\section*{Pressure-dependent decomposition of GeH$_4$: from the RRK rate to the Hinshelwood limit}

Let A stand for GeH$_4$ and M for the bath gas that surrounds it in the reactor. Gas-phase decomposition removes A at the rate
\begin{equation}
\frac{d[\mathrm{A}]}{dt}=-k_{\mathrm{uni}}[\mathrm{A}],
\end{equation}
where square brackets denote number densities. The coefficient $k_{\mathrm{uni}}$ depends on $[\mathrm{M}]$, because collisions supply the energy that the reaction consumes. The problems below derive this dependence from the following premises.

\begin{itemize}
\item The internal energy $E$ of A is held by $s\ge 2$ classical harmonic oscillators, with $s$ an integer. It is counted from the state in which all oscillators are at rest.
\item Between collisions, all states of equal energy stay equally likely until the molecule reacts.
\item The molecule reacts with probability $\nu$ per unit time while one designated oscillator holds at least the energy $E_0$. Products do not recombine.
\item A is dilute in M, which has temperature $T$. A molecule of A collides with M at the frequency $\omega=Z[\mathrm{M}]$, with $Z$ independent of $E$.
\item Collisions are strong: each one replaces $E$ by a new value drawn from the thermal distribution at $T$.
\end{itemize}

We write $k_B$ for the Boltzmann constant and $x=E_0/k_BT$ for the reduced threshold.

\subsection*{Problem 1: the thermal distribution}

Find the probability density $P(E)$ of the internal energy at temperature $T$.

\textbf{Solution.} An oscillator of frequency $\nu_i$ with energy up to $\varepsilon$ covers the phase-space area $\varepsilon/\nu_i$. Division by $h$ gives $\varepsilon/h\nu_i$ states, so the density of states is the constant $1/h\nu_i$. Adding one oscillator to a set of $s-1$ gives the convolution
\begin{equation}
W_s(E)=\int_0^E W_{s-1}(E')\,\frac{dE'}{h\nu_s}.
\end{equation}
Starting from $W_1=1/h\nu_1$, each integration raises the power of $E$ by one and divides by the new power. By induction,
\begin{equation}
W_s(E)=\frac{E^{s-1}}{(s-1)!\,\prod_i h\nu_i}.
\label{eq:dos}
\end{equation}
The thermal distribution is proportional to $W_s(E)\,e^{-E/k_BT}$. Since $\int_0^\infty u^{s-1}e^{-u}du=(s-1)!$, normalisation gives
\begin{equation}
P(E)=\frac{1}{k_BT}\,\frac{(E/k_BT)^{s-1}}{(s-1)!}\,e^{-E/k_BT}.
\label{eq:P}
\end{equation}
The oscillator frequencies have cancelled. The mean of this distribution is $s\,k_BT$.

\subsection*{Problem 2: the RRK rate}

Find the reaction rate $k(E)$ of a molecule with total internal energy $E$.

\textbf{Solution.} If the designated oscillator holds $\varepsilon$, the other $s-1$ oscillators share $E-\varepsilon$. By \eqref{eq:dos} their density of states is proportional to $(E-\varepsilon)^{s-2}$, while that of the designated oscillator is constant. The probability that it holds at least $E_0$ is therefore
\begin{equation}
\frac{\int_{E_0}^{E}(E-\varepsilon)^{s-2}d\varepsilon}{\int_{0}^{E}(E-\varepsilon)^{s-2}d\varepsilon}
=\left(\frac{E-E_0}{E}\right)^{s-1}.
\end{equation}
Multiplication by $\nu$ gives the Rice--Ramsperger--Kassel (RRK) rate
\begin{equation}
k(E)=\nu\left(1-\frac{E_0}{E}\right)^{s-1}\quad(E\ge E_0),\qquad k(E)=0\quad(E<E_0).
\label{eq:rrk}
\end{equation}
It rises from zero at the threshold towards $\nu$ at high energy.

\subsection*{Problem 3: collisions against reaction}

Find $k_{\mathrm{uni}}$ in the steady state, and its limits at high and low pressure.

\textbf{Solution.} Let $n(E)\,dE$ be the number density of A with energy between $E$ and $E+dE$. Strong collisions feed this interval at the rate $\omega[\mathrm{A}]P(E)\,dE$ and empty it at the rate $\omega n(E)\,dE$. Reaction removes a further $k(E)n(E)\,dE$. For $E\ge E_0$ the steady state requires
\begin{equation}
0=\omega\bigl([\mathrm{A}]P(E)-n(E)\bigr)-k(E)\,n(E),
\qquad
n(E)=\frac{\omega\,[\mathrm{A}]\,P(E)}{\omega+k(E)}.
\end{equation}
The total reaction rate divided by $[\mathrm{A}]$ is
\begin{equation}
k_{\mathrm{uni}}=\int_{E_0}^{\infty}\frac{\omega\,k(E)}{\omega+k(E)}\,P(E)\,dE .
\label{eq:kuni}
\end{equation}

The steady state drops the slow decay $k_{\mathrm{uni}}n$ beside the collision term $\omega n$. Because $k/(\omega+k)<1$, equation \eqref{eq:kuni} gives $k_{\mathrm{uni}}<\omega f$, where
\begin{equation}
f=\int_{E_0}^{\infty}P(E)\,dE
\end{equation}
is the thermal fraction of molecules above threshold. It is thus sufficient for the steady state that $f\ll 1$.

For $\omega\to\infty$ the factor $\omega/(\omega+k)$ tends to 1. For $\omega\to0$ the factor $k/(\omega+k)$ tends to 1 at every $E>E_0$. Both factors are bounded by 1, so the limits may be taken under the integral:
\begin{equation}
k_{\mathrm{uni}}\to k_\infty=\int_{E_0}^{\infty}k(E)P(E)\,dE,
\qquad
\frac{k_{\mathrm{uni}}}{[\mathrm{M}]}\to k_0=Z f .
\label{eq:limits}
\end{equation}
The first is a first-order rate coefficient, the second a second-order one. The same bounds show that $k_{\mathrm{uni}}$ lies below both $k_\infty$ and $k_0[\mathrm{M}]$ at every finite, nonzero pressure.

\subsection*{Problem 4: the high-pressure limit}

Evaluate $k_\infty$.

\textbf{Solution.} In the product of \eqref{eq:P} and \eqref{eq:rrk} the powers combine as $E^{s-1}(1-E_0/E)^{s-1}=(E-E_0)^{s-1}$. With $y=(E-E_0)/k_BT$,
\begin{equation}
k_\infty=\nu\,e^{-E_0/k_BT}\int_0^\infty\frac{y^{s-1}e^{-y}}{(s-1)!}\,dy
=\nu\,e^{-E_0/k_BT}.
\label{eq:kinf}
\end{equation}
The number of oscillators has dropped out. The integrand also shows which molecules react: their excess energy $E-E_0$ has the mean $s\,k_BT$.

\subsection*{Problem 5: the low-pressure limit}

Evaluate $k_0$, and find the condition under which one term suffices.

\textbf{Solution.} With $u=E/k_BT$, repeated integration by parts gives
\begin{equation}
k_0=Z\int_x^\infty\frac{u^{s-1}e^{-u}}{(s-1)!}\,du
=Z\,e^{-x}\sum_{j=0}^{s-1}\frac{x^j}{j!}.
\label{eq:k0full}
\end{equation}
Take out the term with the highest power:
\begin{equation}
k_0=g\,Z\,\frac{x^{s-1}}{(s-1)!}\,e^{-x},\qquad
g=1+\frac{s-1}{x}+\frac{(s-1)(s-2)}{x^2}+\dots+\frac{(s-1)!}{x^{s-1}} .
\end{equation}
The first two terms bound $g$ from below. Each numerator is at most the corresponding power of $s-1$, so a geometric series bounds $g$ from above. For $x>s-1$,
\begin{equation}
1+\frac{s-1}{x}\;\le\; g\;<\;\frac{1}{1-(s-1)/x}.
\label{eq:bounds}
\end{equation}
Hence $g$ is close to 1 precisely when $x\gg s-1$, and the Hinshelwood form follows:
\begin{equation}
k_0\simeq \frac{Z}{(s-1)!}\left(\frac{E_0}{k_BT}\right)^{s-1}e^{-E_0/k_BT}
\qquad\bigl(E_0\gg (s-1)\,k_BT\bigr).
\label{eq:hin}
\end{equation}
The threshold must be large compared with $(s-1)k_BT$; a comparison with $k_BT$ alone does not control the omitted terms.

\subsection*{Problem 6: the activation energies}

Define $E_a=-d\ln k/d(1/k_BT)$ and compare the two limits, with $\nu$ and $Z$ independent of $T$.

\textbf{Solution.} Equation \eqref{eq:kinf} gives $E_a=E_0$ at high pressure. At low pressure, differentiation of the integral in \eqref{eq:k0full} with respect to its lower limit gives
\begin{equation}
E_a=-E_0\,\frac{d\ln k_0}{dx}=\frac{E_0}{g}.
\label{eq:ea}
\end{equation}
The one-term form \eqref{eq:hin} gives $E_a\simeq E_0-(s-1)k_BT$, which agrees with \eqref{eq:ea} to first order in $(s-1)/x$.

The energy of the reacting molecules explains the difference. At low pressure every molecule lifted above threshold reacts before its next collision, so the reacting molecules follow $P(E)$ cut off at $E_0$. Their mean energy is
\begin{equation}
\frac{1}{f}\int_{E_0}^\infty E\,P(E)\,dE=s\,k_BT+\frac{E_0}{g}.
\end{equation}
At high pressure the mean is $s\,k_BT+E_0$ by Problem 4. In both limits $E_a$ is the mean energy of reacting molecules minus the thermal mean $s\,k_BT$.

\subsection*{Problem 7: GeH$_4$ in the reactor}

Apply the results to a model of GeH$_4$ at 700 K. The assumed parameters are $E_0=$ 2.2 eV, $\nu=$ 10¹⁵ s$^{-1}$, $Z=$ 5 × 10⁻¹⁰ cm$^3$ s$^{-1}$ and an effective number of oscillators $s=$ 5. Find both limits, then $k_{\mathrm{uni}}$ at 1 Pa, 100 Pa and 10000 Pa of an ideal bath gas.

\textbf{Solution.} The thermal energy $k_BT$ is 0.0603 eV, so $x=$ 36.5 and $(s-1)/x=$ 0.110. The high-pressure limit \eqref{eq:kinf} is
\begin{center}
$k_\infty=$ 0.145 s$^{-1}$.
\end{center}
The Hinshelwood form \eqref{eq:hin} gives
\begin{center}
$k_0\simeq$ 5.34 × 10⁻²¹ cm$^3$ s$^{-1}$,
\end{center}
and the full sum \eqref{eq:k0full} gives 5.97 × 10⁻²¹ cm$^3$ s$^{-1}$. Their ratio is $g=$ 1.119, between the bounds 1.110 and 1.123 of \eqref{eq:bounds}. The factor $x^{s-1}/(s-1)!$ raises the one-term result above $Z e^{-x}$ by 7.37 × 10⁴. The fraction above threshold is $f=$ 1.19 × 10⁻¹¹, which satisfies $f\ll 1$.

The activation energy falls from 2.2 eV at high pressure to 1.97 eV at low pressure; the one-term form gives 1.96 eV.

For finite pressure, set $w=Z[\mathrm{M}]/\nu$ with $[\mathrm{M}]=p/k_BT$. The substitution of Problem 4 turns \eqref{eq:kuni} into
\begin{equation}
k_{\mathrm{uni}}=k_\infty\,w\int_0^\infty
\frac{y^{s-1}e^{-y}}{(s-1)!}\,
\frac{dy}{w+\left[y/(x+y)\right]^{s-1}} .
\label{eq:reduced}
\end{equation}
Numerical integration, with the full sum for $k_0$, yields:

\begin{center}
\begin{tabular}{lllll}
$p$ (Pa) & $k_0[\mathrm{M}]$ (s$^{-1}$) & $k_{\mathrm{uni}}$ (s$^{-1}$) & $k_{\mathrm{uni}}/k_0[\mathrm{M}]$ & $k_{\mathrm{uni}}/k_\infty$\\
\hline
1 & 6.18 × 10⁻⁷ & 5.61 × 10⁻⁷ & 0.908 & 3.88 × 10⁻⁶\\
100 & 6.18 × 10⁻⁵ & 4.58 × 10⁻⁵ & 0.741 & 3.16 × 10⁻⁴\\
10000 & 0.00618 & 0.00250 & 0.404 & 0.0173\\
\end{tabular}
\end{center}

The fourth column falls with pressure because $k/(\omega+k)$ decreases as $\omega$ grows. Molecules just above threshold are the first to be deactivated before they react, since $k(E)$ vanishes at $E_0$. The lines $k_0[\mathrm{M}]$ and $k_\infty$ cross at 234 kPa, yet at 100 Pa the low-pressure line already exceeds $k_{\mathrm{uni}}$ by a factor of 1.35. For a rate at reactor pressure, use \eqref{eq:reduced}; the two limits supply its upper bounds. These numbers belong to the model with the assumed parameters.

The numerical integration of \eqref{eq:reduced} is plotted against pressure together with the two limits, at $T=$ 700 K with $E_0=$ 2.2 eV, $\nu=$ 10¹⁵ s$^{-1}$, $Z=$ 5 × 10⁻¹⁰ cm$^3$ s$^{-1}$ and $s=$ 5 held fixed. The curve of $k_{\mathrm{uni}}$ leaves the line $k_0[\mathrm{M}]$ gradually and bends over towards $k_\infty$. Its distance from the lower of the two limits is greatest where they cross, at 234 kPa.

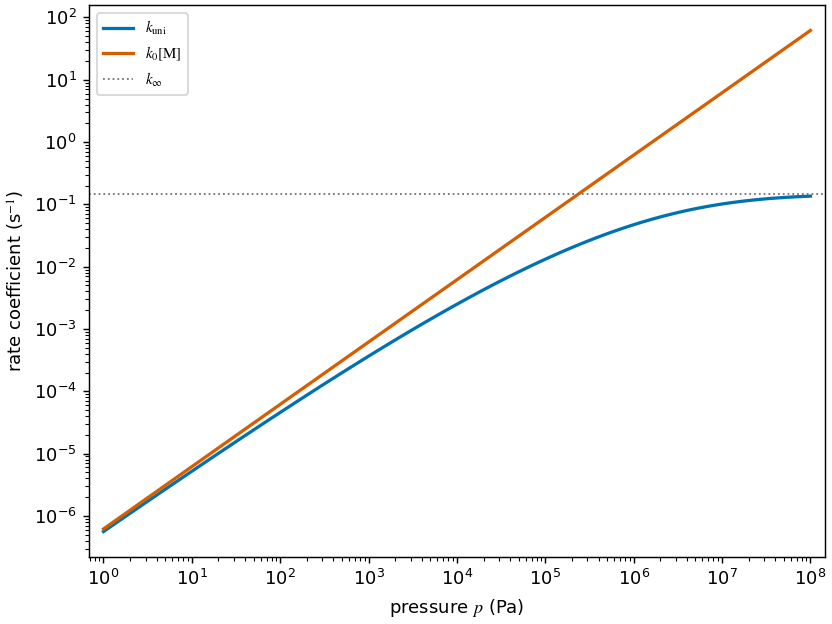

